# Capacitor mismatch: area and edge scaling

## Problem

A metal–insulator–metal (MIM) capacitor has a HfO₂ film between a large bottom electrode and a square top electrode of nominal side $L$ and area $A=L^2$. The following premises hold.

1. **Local parallel plate.** Each element of the top electrode contributes the capacitance per area $c=\varepsilon_0\kappa/t$, with the local relative permittivity $\kappa$ and film thickness $t$. Fringing fields are left out.
2. **Film fluctuations.** $\kappa=\kappa_0(1+k)$ and $t=t_0(1+\tau)$. The fields $k(\mathbf r)$ and $\tau(\mathbf r)$ have zero mean, standard deviations $\sigma_k$ and $\sigma_\tau$, and are independent of each other. Both have the correlation function $e^{-|\mathbf r-\mathbf r'|^2/\xi^2}$.
3. **Edge roughness.** Edge $i$ ($i=1,\dots,4$) is displaced outward by $h_i(s)$, where $s$ runs along the edge. Each $h_i$ has zero mean and covariance $\sigma_h^2e^{-(s-s')^2/\lambda^2}$. The four edges are independent of each other and of the film.
4. **Small fluctuations.** Products of two fluctuations are dropped in the capacitance.
5. **Pair.** Two capacitors of the same nominal size have independent fluctuations with the same statistics.

The mismatch $\sigma_M$ is the standard deviation of $(C_1-C_2)/C_0$, where $C_0=\varepsilon_0\kappa_0A/t_0$.

**(a)** Find the relative deviation $\delta C/C_0$ of one capacitor to first order. (4 marks)

**(b)** Find its variance for any $L$. (5 marks)

**(c)** Show that for $L\gg\xi,\lambda$ the film contributes a mismatch proportional to $A^{-1/2}$ and the edges one proportional to $A^{-3/4}$. Combine the two. (5 marks)

**(d)** Find the area at which the contributions are equal, and the local exponent $p=-\,d\ln\sigma_M/d\ln A$. (3 marks)

**(e)** Evaluate the results for areas of 1, 10, 100 and 1000 µm². Take these assumed model parameters: $t_0$ = 10 nm, a thickness standard deviation $\sigma_t=t_0\sigma_\tau$ = 0.2 nm, $\sigma_k$ = 3 %, $\xi$ = 20 nm, $\sigma_h$ = 5 nm and $\lambda$ = 50 nm. (3 marks)

## Solution

### (a) First-order deviation

Let $c_0=\varepsilon_0\kappa_0/t_0$. Premises 1, 2 and 4 give

$$c=c_0\,\frac{1+k}{1+\tau}=c_0(1+u),\qquad u=k-\tau .$$

The capacitance is the integral of $c$ over the actual top electrode. This region consists of the nominal square, four thin strips along its edges, and corner patches.

- The square contributes $c_0A+c_0\int_A u\,d^2r$.
- The strip at edge $i$ has the signed area $\int_0^L h_i\,ds$, negative where the edge recedes. It contributes $c_0\int_0^L h_i\,ds$. The term with $u$ inside the strip is a product of two fluctuations and drops out.
- A corner patch has an area of order $h_ih_j$ and drops out for the same reason.

Division by $C_0=c_0A$ gives

$$\boxed{\frac{\delta C}{C_0}=\frac1A\int_A u\,d^2r+\frac1A\sum_{i=1}^4\int_0^L h_i\,ds}$$

The mean of this expression is zero.

### (b) Variance for any side length

Since $k$ and $\tau$ are independent, their covariances add, and the minus sign in $u$ has no effect:

$$\langle u(\mathbf r)u(\mathbf r')\rangle=\sigma_u^2e^{-|\mathbf r-\mathbf r'|^2/\xi^2},\qquad \sigma_u^2=\sigma_k^2+\sigma_\tau^2 .$$

Both contributions need the same integral,

$$J(w)=\int_0^L\!\!\int_0^L e^{-(x-x')^2/w^2}\,dx\,dx' .$$

The integrand depends on the separation $s=|x-x'|$ alone. Pairs with separation between $s$ and $s+ds$ fill the measure $2(L-s)\,ds$ of the square of integration. Hence

$$J(w)=2\int_0^L(L-s)e^{-s^2/w^2}ds
=\sqrt\pi\,wL\,\operatorname{erf}\frac Lw-w^2\left(1-e^{-L^2/w^2}\right).$$

With $r=L/w$ this reads

$$J(w)=\sqrt\pi\,wL\,g(r),\qquad g(r)=\operatorname{erf}r-\frac{1-e^{-r^2}}{\sqrt\pi\,r}.$$

**Film term.** The Gaussian factorises, because $|\mathbf r-\mathbf r'|^2=(x-x')^2+(y-y')^2$. The double integral over the plate is therefore $J(\xi)^2$, and the variance is $\sigma_u^2J(\xi)^2/A^2$.

**Edge term.** Each edge contributes $\sigma_h^2J(\lambda)/A^2$. The four edges are independent, so their variances add to $4\sigma_h^2J(\lambda)/A^2$.

Film and edges are independent too, so the cross terms vanish. With $A=L^2$,

$$\boxed{\operatorname{Var}\frac{\delta C}{C_0}
=\frac{\pi\xi^2\sigma_u^2}{L^2}\,g\!\left(\frac L\xi\right)^2
+\frac{4\sqrt\pi\,\lambda\sigma_h^2}{L^3}\,g\!\left(\frac L\lambda\right)}$$

### (c) Scaling laws

**Limit of $g$.** For $r>0$,

$$\operatorname{erfc}r=\frac{2}{\sqrt\pi}\int_r^\infty e^{-z^2}dz<\frac{2}{\sqrt\pi}\int_r^\infty\frac zr\,e^{-z^2}dz=\frac{e^{-r^2}}{\sqrt\pi\,r}.$$

Inserting this in $1-g=\operatorname{erfc}r+(1-e^{-r^2})/(\sqrt\pi\,r)$ gives

$$0<1-g(r)<\frac{1}{\sqrt\pi\,r}.$$

So $g\to1$ when the side is much longer than the correlation length, and replacing $g$ by 1 raises the variance.

**Pair.** By premise 5 the variance of the difference is the sum of two equal variances, which supplies a factor 2. With $g=1$,

$$\boxed{\sigma_M^2=\frac{K_a^2}{A}+\frac{K_e^2}{A^{3/2}},\qquad K_a^2=2\pi\xi^2\sigma_u^2,\qquad K_e^2=8\sqrt\pi\,\lambda\sigma_h^2}$$

Here $K_a$ has the dimension of length, and $K_e$ that of length to the power $3/2$. The separate contributions are

$$\sigma_a=K_aA^{-1/2},\qquad \sigma_e=K_eA^{-3/4}.$$

**Origin of the exponents.** The film term equals $2\sigma_u^2/N_a$ with $N_a=A/(\pi\xi^2)$, the variance obtained by averaging over $N_a$ independent patches. This number grows as $A$. The edge term equals $8\sigma_h^2/(L^2N_e)$ with $N_e=L/(\sqrt\pi\,\lambda)$ independent segments per edge. A fixed displacement changes the relative area in proportion to $1/L=A^{-1/2}$, and averaging along the edge supplies the further factor $N_e^{-1/2}\propto A^{-1/4}$.

**Role of the short range.** If instead $\lambda\gg L$, each edge moves rigidly. Then $J(\lambda)\to L^2$, and the edge part of $\sigma_M^2$ becomes $8\sigma_h^2/A$. The edge mismatch then varies as $A^{-1/2}$, so the exponent $3/4$ rests on $\lambda\ll L$.

**Role of the Gaussian form.** Let the edge covariance be any absolutely integrable function $\rho(s-s')$ that does not depend on $L$. Then

$$\frac1L\int_0^L\!\!\int_0^L\rho(s-s')\,ds\,ds'=\int_{-L}^{L}\left(1-\frac{|s|}{L}\right)\rho(s)\,ds\;\to\;\int_{-\infty}^{\infty}\rho(s)\,ds$$

as $L\to\infty$, by dominated convergence. The same argument in both coordinates applies to the film. The exponents therefore persist whenever these limiting integrals are positive, and the shape of the covariance enters through $K_a$ and $K_e$. For example, $\rho=\sigma_h^2e^{-|s|/\lambda}$ replaces $\sqrt\pi\,\lambda$ by $2\lambda$ in $K_e^2$.

### (d) Crossover and local exponent

Setting $K_a^2/A=K_e^2/A^{3/2}$ gives

$$\boxed{L_\times=\sqrt{A_\times}=\frac{K_e^2}{K_a^2}=\frac{4\lambda\sigma_h^2}{\sqrt\pi\,\xi^2\sigma_u^2},\qquad A_\times=\left(\frac{K_e}{K_a}\right)^4}$$

The ratio of the edge variance to the film variance is $L_\times/L$. The edges thus dominate for $A<A_\times$ and the film for $A>A_\times$, within the range $L\gg\xi,\lambda$ used in (c).

The edge share of the total variance is

$$f=\frac{K_e^2A^{-3/2}}{K_a^2A^{-1}+K_e^2A^{-3/2}}=\frac{1}{1+L/L_\times}.$$

Differentiating $\ln\sigma_M=\tfrac12\ln\sigma_M^2$ weights the exponents of the two standard deviations by their variance shares:

$$\boxed{p=\frac12(1-f)+\frac34f=\frac12+\frac{1}{4(1+L/L_\times)}}$$

At the crossover $f=1/2$ and $p=5/8$. As $L/L_\times$ grows, $p$ falls towards $1/2$.

### (e) HfO₂ MIM capacitors

The mean permittivity $\kappa_0$ cancels in the relative mismatch, so no value for it is needed. The assumed parameters give

- $\sigma_u$ = 3.61 %,
- $K_a$ = 1.81 nm,
- $K_e^2$ = 1.77 × 10⁴ nm³,
- $L_\times$ = 5.42 µm and $A_\times$ = 29.4 µm².

The formulas of (c) and (d) then give the following values, with mismatches in parts per million (ppm).

| $A$ (µm²) | $\sigma_a$ (ppm) | $\sigma_e$ (ppm) | $\sigma_M$ (ppm) | $p$ |
|---:|---:|---:|---:|---:|
| 1 | 1807.6 | 4210.1 | 4581.7 | 0.711 |
| 10 | 571.6 | 748.7 | 941.9 | 0.658 |
| 100 | 180.8 | 133.1 | 224.5 | 0.588 |
| 1000 | 57.2 | 23.7 | 61.9 | 0.537 |

The edge contribution is the larger one in the first two rows, and the film contribution in the last two.

The straight lines of the film and edge contributions cross at $A_\times$ = 29.4 µm², and the total mismatch bends from the steeper edge line towards the shallower film line as the area grows. The plot shows the scaling laws of (c) against $A$ on logarithmic axes, with $t_0$ = 10 nm, $\sigma_t$ = 0.2 nm, $\sigma_k$ = 3 %, $\xi$ = 20 nm, $\sigma_h$ = 5 nm and $\lambda$ = 50 nm held fixed.

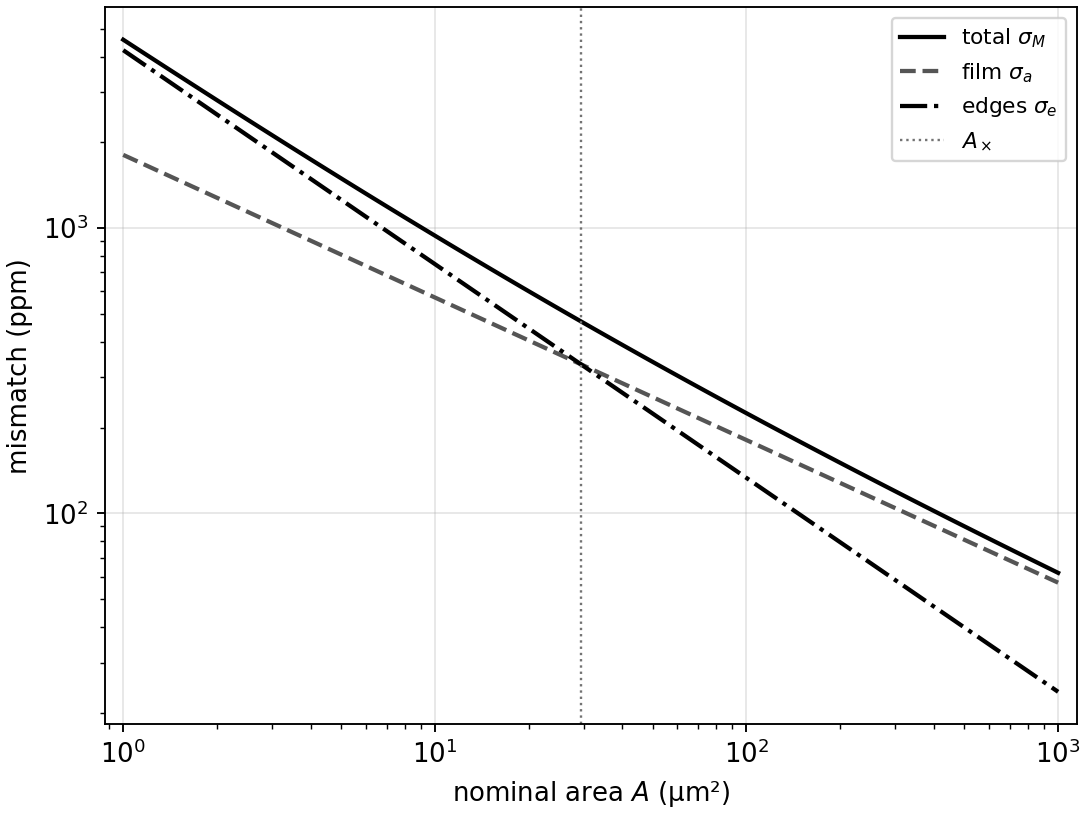

The smallest device tests the step $g\to1$ most severely, since $L/\xi$ and $L/\lambda$ are smallest there. The full expression of (b), doubled for the pair, gives $\sigma_M$ = 4518.7 ppm at 1 µm². The scaling law exceeds this by 1.4 %.

These mismatches belong to the model with the assumed parameters. By the scaling law of (c), enlarging the capacitor from 1 to 1000 µm² reduces the mismatch by a factor of 74.1.